\section*{Apparent activation energy of parallel decomposition paths}

\subsection*{Statement}

Let arsine be consumed by $n$ parallel first-order channels with rate constants
\begin{equation}
k_i(T)=A_i\,e^{-E_i/(RT)},\qquad A_i>0,\qquad i=1,\dots,n,
\label{eq:channels}
\end{equation}
where $A_i$ and $E_i$ do not depend on the temperature $T$, and $R$ is the gas constant. The total rate constant and the share of channel $i$ in the consumption are
\begin{equation}
k=\sum_{i=1}^{n}k_i,\qquad w_i=\frac{k_i}{k},\qquad \sum_{i=1}^{n}w_i=1 .
\label{eq:weights}
\end{equation}
The apparent activation energy is defined by the local slope of the Arrhenius plot,
\begin{equation}
E_\mathrm{a}=-R\,\frac{d\ln (k/k^\circ)}{d(1/T)},\qquad k^\circ=1~\mathrm{s^{-1}} .
\label{eq:def}
\end{equation}
Then
\begin{equation}
E_\mathrm{a}=\sum_{i=1}^{n}w_iE_i ,
\label{eq:mean}
\end{equation}
\begin{equation}
\frac{dE_\mathrm{a}}{dT}=\frac{\mathrm{Var}(E)}{RT^2},\qquad
\mathrm{Var}(E)=\sum_{i=1}^{n}w_i\,(E_i-E_\mathrm{a})^2 ,
\label{eq:slope}
\end{equation}
\begin{equation}
\frac{d^2\ln (k/k^\circ)}{d(1/T)^2}=\frac{\mathrm{Var}(E)}{R^2}\ge 0 .
\label{eq:convex}
\end{equation}
The plot of $\ln(k/k^\circ)$ against $1/T$ is therefore convex. It is a straight line if all $E_i$ are equal, and strictly convex otherwise.

\subsection*{Premises for arsine with a wall and a gas-phase channel}

\begin{enumerate}
\item The gas fills a constant volume $V$ bounded by a reactive wall of area $S$. Gas and wall share one temperature, which is constant during a run.
\item The arsine concentration $c$ is uniform up to the wall.
\item The gas-phase channel consumes arsine at the rate $k_\mathrm{g}c$ per volume, the wall channel at the rate $s\,c$ per wall area. There is no other source or sink of arsine.
\item $k_\mathrm{g}=A_\mathrm{g}e^{-E_\mathrm{g}/(RT)}$ and $s=s_0e^{-E_\mathrm{w}/(RT)}$, with positive $A_\mathrm{g}$, $s_0$ and with energies that do not depend on $T$.
\end{enumerate}

The balance of arsine in the volume is $V\,dc/dt=-Vk_\mathrm{g}c-S\,s\,c$. Division by $V$ gives
\begin{equation}
\frac{dc}{dt}=-(k_\mathrm{w}+k_\mathrm{g})\,c,\qquad
k_\mathrm{w}=A_\mathrm{w}e^{-E_\mathrm{w}/(RT)},\qquad
A_\mathrm{w}=\frac{S}{V}\,s_0 .
\label{eq:balance}
\end{equation}
Since $S/V$ does not depend on $T$, both channels have the form (\ref{eq:channels}), and the statement applies with $n=2$.

\subsection*{Proof}

\paragraph{Mean energy.} Put $x=1/T$, so that $k_i=A_ie^{-E_ix/R}$ and
\begin{equation}
\frac{dk_i}{dx}=-\frac{E_i}{R}\,k_i .
\label{eq:dki}
\end{equation}
Summing over the channels and dividing by $k$ gives
\begin{equation}
\frac{d\ln(k/k^\circ)}{dx}=\frac1k\sum_{i}\frac{dk_i}{dx}
=-\frac1R\sum_i w_iE_i .
\label{eq:first}
\end{equation}
Multiplication by $-R$ and the definition (\ref{eq:def}) yield (\ref{eq:mean}).

\paragraph{Change of the shares.} From $\ln w_i=\ln(k_i/k^\circ)-\ln(k/k^\circ)$, with (\ref{eq:dki}) and (\ref{eq:first}),
\begin{equation}
\frac{dw_i}{dx}=w_i\left(-\frac{E_i}{R}+\frac{E_\mathrm{a}}{R}\right)
=-\frac{w_i}{R}\,(E_i-E_\mathrm{a}) .
\label{eq:dw}
\end{equation}

\paragraph{Change of the mean.} The $E_i$ are constants, so differentiating (\ref{eq:mean}) acts on the shares alone:
\begin{equation}
\frac{dE_\mathrm{a}}{dx}=-\frac1R\sum_i w_iE_i(E_i-E_\mathrm{a}) .
\label{eq:dEa}
\end{equation}
By (\ref{eq:mean}) and $\sum_iw_i=1$, the sum $\sum_iw_i(E_i-E_\mathrm{a})$ vanishes. Subtracting $E_\mathrm{a}$ times this sum from the sum in (\ref{eq:dEa}) leaves its value unchanged and turns it into the variance:
\begin{equation}
\frac{dE_\mathrm{a}}{dx}=-\frac1R\sum_iw_i(E_i-E_\mathrm{a})^2
=-\frac{\mathrm{Var}(E)}{R} .
\label{eq:var}
\end{equation}
With $dx/dT=-1/T^2$ the chain rule gives (\ref{eq:slope}).

\paragraph{Curvature.} Equation (\ref{eq:def}) reads $d\ln(k/k^\circ)/dx=-E_\mathrm{a}/R$. One more derivative, with (\ref{eq:var}), gives (\ref{eq:convex}). Every $w_i$ is positive, so the variance vanishes if and only if every $E_i$ equals $E_\mathrm{a}$, that is, if all $E_i$ are equal. If two of them differ, the second derivative is positive at every temperature, and the plot is strictly convex. This completes the proof.

\subsection*{Explicit form for two channels}

Let $\Delta=E_\mathrm{g}-E_\mathrm{w}$. Dividing $k_\mathrm{g}$ by $k_\mathrm{w}+k_\mathrm{g}$ gives
\begin{equation}
w_\mathrm{g}=\frac{1}{1+(A_\mathrm{w}/A_\mathrm{g})\,e^{\Delta/(RT)}},\qquad
E_\mathrm{a}=E_\mathrm{w}+w_\mathrm{g}\Delta .
\label{eq:two}
\end{equation}
The deviations from the mean are $E_\mathrm{w}-E_\mathrm{a}=-w_\mathrm{g}\Delta$ and $E_\mathrm{g}-E_\mathrm{a}=w_\mathrm{w}\Delta$. Hence
\begin{equation}
\mathrm{Var}(E)=w_\mathrm{w}w_\mathrm{g}^2\Delta^2+w_\mathrm{g}w_\mathrm{w}^2\Delta^2
=w_\mathrm{w}w_\mathrm{g}\Delta^2 .
\label{eq:twovar}
\end{equation}

For $\Delta>0$ and $A_\mathrm{g}>A_\mathrm{w}$, setting $k_\mathrm{g}=k_\mathrm{w}$ and taking the logarithm gives the crossover temperature
\begin{equation}
T_\times=\frac{\Delta}{R\ln(A_\mathrm{g}/A_\mathrm{w})} .
\label{eq:cross}
\end{equation}
Because $w_\mathrm{w}w_\mathrm{g}=\frac14-(w_\mathrm{g}-\frac12)^2$, the variance has its maximum $\Delta^2/4$ at $T_\times$. By (\ref{eq:convex}), the second derivative of the Arrhenius plot is largest there.

The wall area enters through $A_\mathrm{w}$. At fixed $T$, $\ln(w_\mathrm{w}/w_\mathrm{g})$ equals $\ln A_\mathrm{w}$ plus a constant, and its differential is $dw_\mathrm{w}/(w_\mathrm{w}w_\mathrm{g})$. With $E_\mathrm{a}=E_\mathrm{g}-w_\mathrm{w}\Delta$ it follows that
\begin{equation}
\left(\frac{\partial E_\mathrm{a}}{\partial\ln (A_\mathrm{w}/k^\circ)}\right)_T=-w_\mathrm{w}w_\mathrm{g}\Delta .
\label{eq:wall}
\end{equation}
For $\Delta>0$ a larger ratio $S/V$ thus lowers the apparent energy at fixed temperature.

\subsection*{Energy from two temperatures}

Let $T_a<T_b$. Integrating $d\ln(k/k^\circ)/dx=-E_\mathrm{a}/R$ between $1/T_b$ and $1/T_a$ gives the two-point energy
\begin{equation}
E_{ab}=\frac{R\ln[k(T_b)/k(T_a)]}{1/T_a-1/T_b}
=\frac{1}{1/T_a-1/T_b}\int_{1/T_b}^{1/T_a}E_\mathrm{a}\,dx .
\label{eq:secant}
\end{equation}
It is the average of the local energy over $1/T$. When the channel energies differ, $E_\mathrm{a}$ rises strictly with $T$ by (\ref{eq:slope}), so $E_\mathrm{a}(T_a)<E_{ab}<E_\mathrm{a}(T_b)$. Strict convexity at the midpoint of the interval in $1/T$ gives
\begin{equation}
k(T_m)<\sqrt{k(T_a)\,k(T_b)},\qquad T_m=\frac{2T_aT_b}{T_a+T_b} .
\label{eq:mid}
\end{equation}

\subsection*{Numerical illustration}

A model reactor for arsine is a cylindrical tube of inner diameter $d=$ 4 cm whose side wall alone is reactive, so $S/V=4/d$. The assumed wall parameters are $s_0=$ 10⁴ cm\,s$^{-1}$ and $E_\mathrm{w}=$ 60 kJ\,mol$^{-1}$. The assumed gas-phase parameters are $A_\mathrm{g}=$ 10¹³ s$^{-1}$ and $E_\mathrm{g}=$ 210 kJ\,mol$^{-1}$. All results below belong to this model.

Equation (\ref{eq:balance}) gives $A_\mathrm{w}=$ 10000 s$^{-1}$, and (\ref{eq:cross}) gives $T_\times=$ 871 K. Equations (\ref{eq:two}), (\ref{eq:twovar}) and (\ref{eq:slope}) give the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ & $k_\mathrm{w}$ & $k_\mathrm{g}$ & $w_\mathrm{g}$ & $E_\mathrm{a}$ & $dE_\mathrm{a}/dT$\\
(K) & (s$^{-1}$) & (s$^{-1}$) & & (kJ\,mol$^{-1}$) & (kJ\,mol$^{-1}$\,K$^{-1}$)\\
\hline
800 & 1.21 & 0.194 & 0.139 & 80.8 & 0.505\\
850 & 2.06 & 1.25 & 0.377 & 117 & 0.880\\
900 & 3.29 & 6.49 & 0.663 & 159 & 0.746\\
\hline
\end{tabular}
\end{center}

The wall channel is the faster one in the first two rows and the gas-phase channel in the third, since $T_\times$ lies between the last two temperatures.

The plot below shows the total rate constant and its two channels against the reciprocal temperature, for $d=$ 4 cm and the assumed rate parameters. The channels are straight lines that cross at $T_\times$. The total is convex: it approaches the wall line at low temperature and the steeper gas-phase line at high temperature.

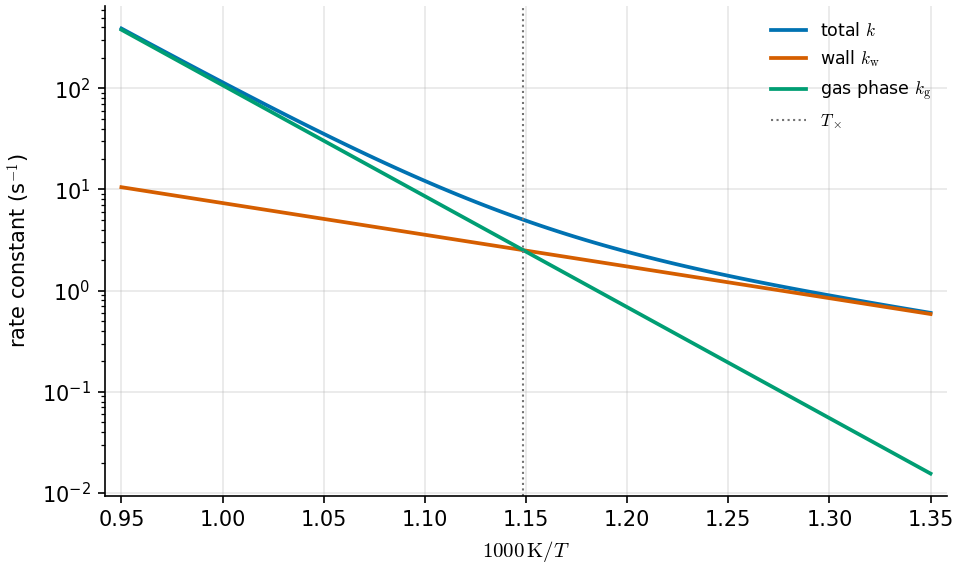

For $T_a=$ 800 K and $T_b=$ 900 K, equation (\ref{eq:secant}) gives $E_{ab}=$ 116 kJ\,mol$^{-1}$, which lies between the local energies at the two ends. The midpoint temperature is $T_m=$ 847 K. There $k=$ 3.12 s$^{-1}$, below the value 3.71 s$^{-1}$ on the straight line through the two end points of the Arrhenius plot, as (\ref{eq:mid}) requires.